We diagonalised the Hubbard Hamiltonian exactly for a three-site ring with three electrons ($S_z=\tfrac12$), hopping amplitude $t=1.5$ eV and on-site repulsion $U$. Although only total energies $E(U)$ are plotted in Fig. 1, they also fix the double occupancy and the hopping energy. By the Hellmann–Feynman theorem, $dE/dU=3d$, where $d=\langle n_\uparrow n_\downarrow\rangle$ is the double occupancy per site. The tangent at a chosen $U$ therefore meets the axis $U=0$ at $E-U\,dE/dU=\langle T\rangle$, the hopping energy of the correlated state.

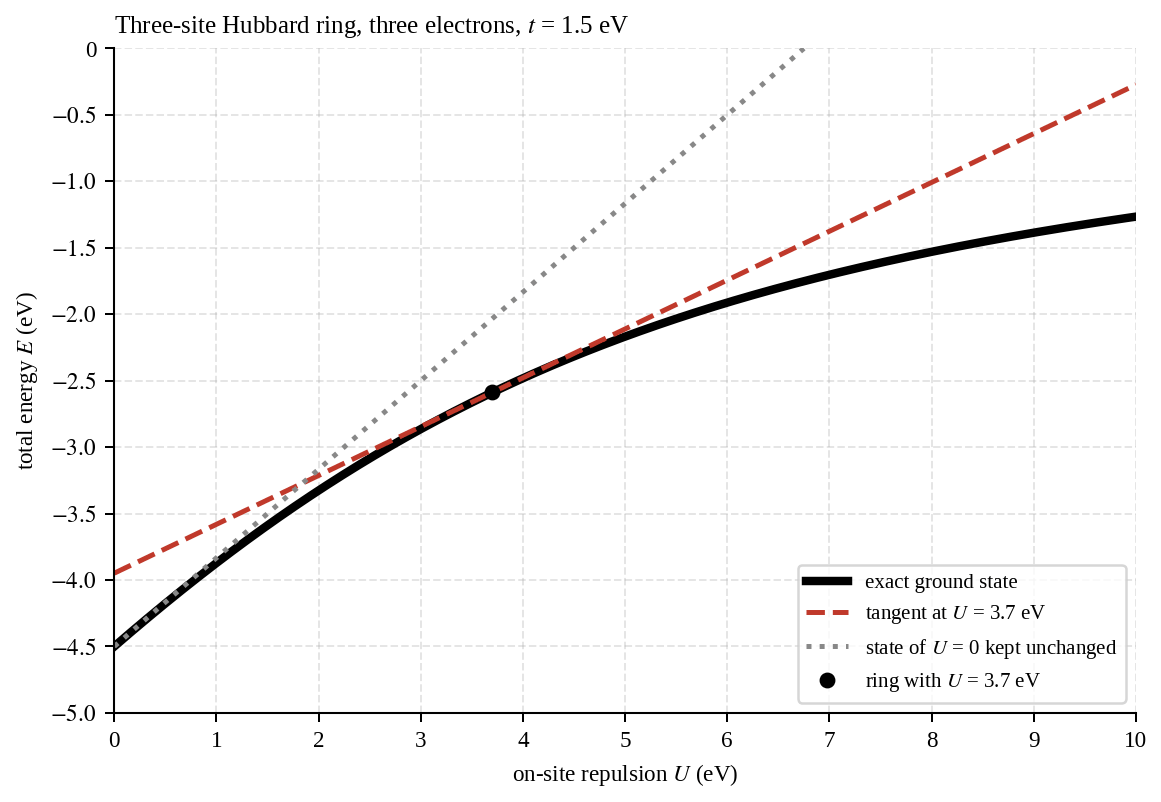

**Figure 1.** Total energy of the three-site Hubbard ring with three electrons as a function of $U$, at $t=1.5$ eV. Solid black: exact ground state. Dashed red: its tangent at $U=3.7$ eV (black dot). Dotted grey: energy expectation value of the $U=0$ ground state, kept unchanged as $U$ grows.

The dashed line rises by about 3.7 eV across the 10 eV wide axis, so $d\approx0.12$ at the dot, compared with $2/9\approx0.22$ in the uncorrelated state. Its left end gives $\langle T\rangle$ directly. The height of that end above the common starting point of the other two curves is the hopping energy sacrificed to keep electrons apart. The vertical distance from the dot up to the dotted line is the net energy gained by doing so. These two lengths agree within reading accuracy: correlation lowers the repulsion energy by twice the net gain, and half of that reduction is paid back in hopping.

The same balance appears in the crossing of the dashed and dotted lines, which lies almost exactly halfway between $U=0$ and the dot. The dotted line is the tangent at $U=0$, and two tangents to a parabola always cross midway between their points of contact. The 1:1 split is thus the second-order result, here still accurate at $U/t\approx2.5$. The gap between the dotted and solid curves supports this reading: at $U=2$ eV it is slightly under 0.3 of its value at the dot, close to $(2/3.7)^2\approx0.29$.

The quadratic form cannot persist to the right-hand edge. With its slope falling from 0.67 to 0.37 over the first 3.7 eV, the parabola would reach its maximum near $U\approx8$ eV and then imply a negative double occupancy. The exact curve is still rising there; its slope flattens but remains positive, as $d\geq0$ requires.

The calculation behind this took 0.27 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
